Optimum bit-line capacitance for reading a ferroelectric cell

Problem

A memory cell has one transistor and one capacitor, which models a SrBi₂Ta₂O₉ film with low coercive voltage. The film parameters are assumed, so the results describe the model:

remanent polarisation P_r = 8 µC/cm²
non-switching relative permittivity ε_r = 250
coercive voltage V_c = 0.5 V
saturation voltage V_sat = 1.0 V

The area is A = 0.5 µm², the thickness d = 100 nm and the supply V_DD = 1.8 V.

(a) Which bit-line capacitance C_BL gives the largest read signal while still switching the cell fully?
(b) Evaluate this capacitance and the signal.
(c) Each attached cell contributes an assumed 1.0 fF to C_BL, with no other contribution. Choose among lines of 64, 128 and 256 cells.
(d) Repeat (b) for an assumed V_sat = 1.4 V.

Solution

Premises. The bit line starts at 0 V and floats while the capacitor's plate rises quasi-statically from 0 V to V_DD > V_sat. The transistor is an ideal switch, nothing leaks, and C_BL is constant. The final capacitor voltage is V_F = V_DD − V_BL, where V_BL is the bit-line voltage.

State "0" is polarised along the read field and delivers the charge C_F V_F, with C_F = ε₀ε_r A/d. State "1" is polarised oppositely and delivers an additional Q s(V_F), where Q = 2P_r A. The switched fraction s is continuous and non-decreasing, with s(0) = 0 and s(V_c) = 1/2; it first reaches its final value 1 at V_sat.

(a) For state "1", charge conservation gives

C_BL (V_DD − V_F) = C_F V_F + Q s(V_F).

The left side falls to zero at V_F = V_DD and the right side rises from zero at V_F = 0, so they cross once. The crossing lies at V_F ≥ V_sat if and only if the left side is at least as large as the right at V_sat. Full switching therefore requires

C_BL ≥ C* = (Q + C_F V_sat)/(V_DD − V_sat).

Setting s = 1, and dropping the switching term for state "0", gives the bit-line voltages

V₁ = (Q + C_F V_DD)/(C_BL + C_F),
V₀ = C_F V_DD/(C_BL + C_F).

The signal is their difference:

ΔV = V₁ − V₀ = Q/(C_BL + C_F).

It decreases with C_BL, so the optimum is the smallest allowed value, C*. Since C* + C_F = (Q + C_F V_DD)/(V_DD − V_sat),

ΔV_max = 2P_r A (V_DD − V_sat)/(2P_r A + C_F V_DD).

(b) The data give Q = 80 fC and C_F = 11.1 fF. Hence

C* = (80 fC + 11.1 fC)/(0.800 V) = 114 fF,

ΔV_max = 80 fC × 0.800 V/(99.9 fC) = 0.641 V.

The two levels are V₁ = 0.800 V and V₀ = 0.159 V. Reading "1" leaves V_DD − V₁ = V_sat across the capacitor, as required.

(c) The three lines give:

64 cells: C_BL = 64 fF < C*, incomplete switching.
128 cells: C_BL = 128 fF > C*, ΔV = 0.575 V.
256 cells: C_BL = 256 fF > C*, ΔV = 0.300 V.

The line of 128 cells has the largest fully switched signal of the three.

(d) With V_sat = 1.4 V, the optimum moves to C* = 239 fF and ΔV_max falls to 0.320 V. Neither V_c nor the shape of s below V_sat enters these formulas. At fixed Q, C_F and V_DD, the best signal is proportional to V_DD − V_sat, so a film of low coercive voltage gains signal to the extent that it also saturates at a lower voltage.

The level V₁ falls through V_DD − V_sat at C*, which is 114 fF in (b) and 239 fF in (d), and the signal ΔV at that capacitance is the best available with full switching. Both curves are plotted against C_BL for s = 1, with Q = 80 fC, C_F = 11.1 fF and V_DD = 1.8 V, so they apply only at and to the right of the respective C*. A higher V_sat leaves the curves unchanged and moves this limit along them to a smaller signal.

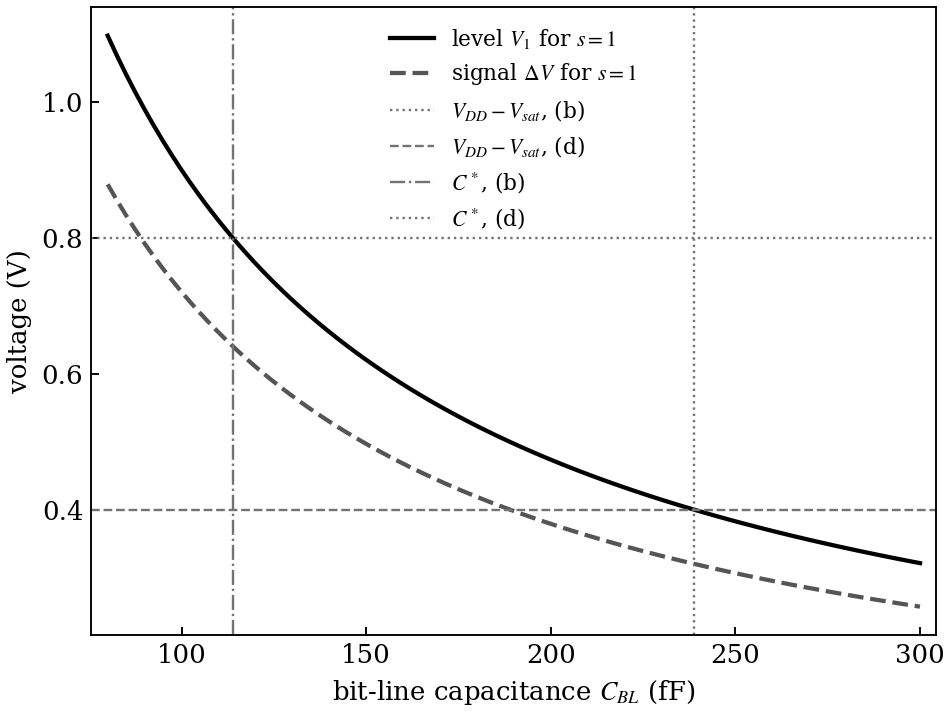

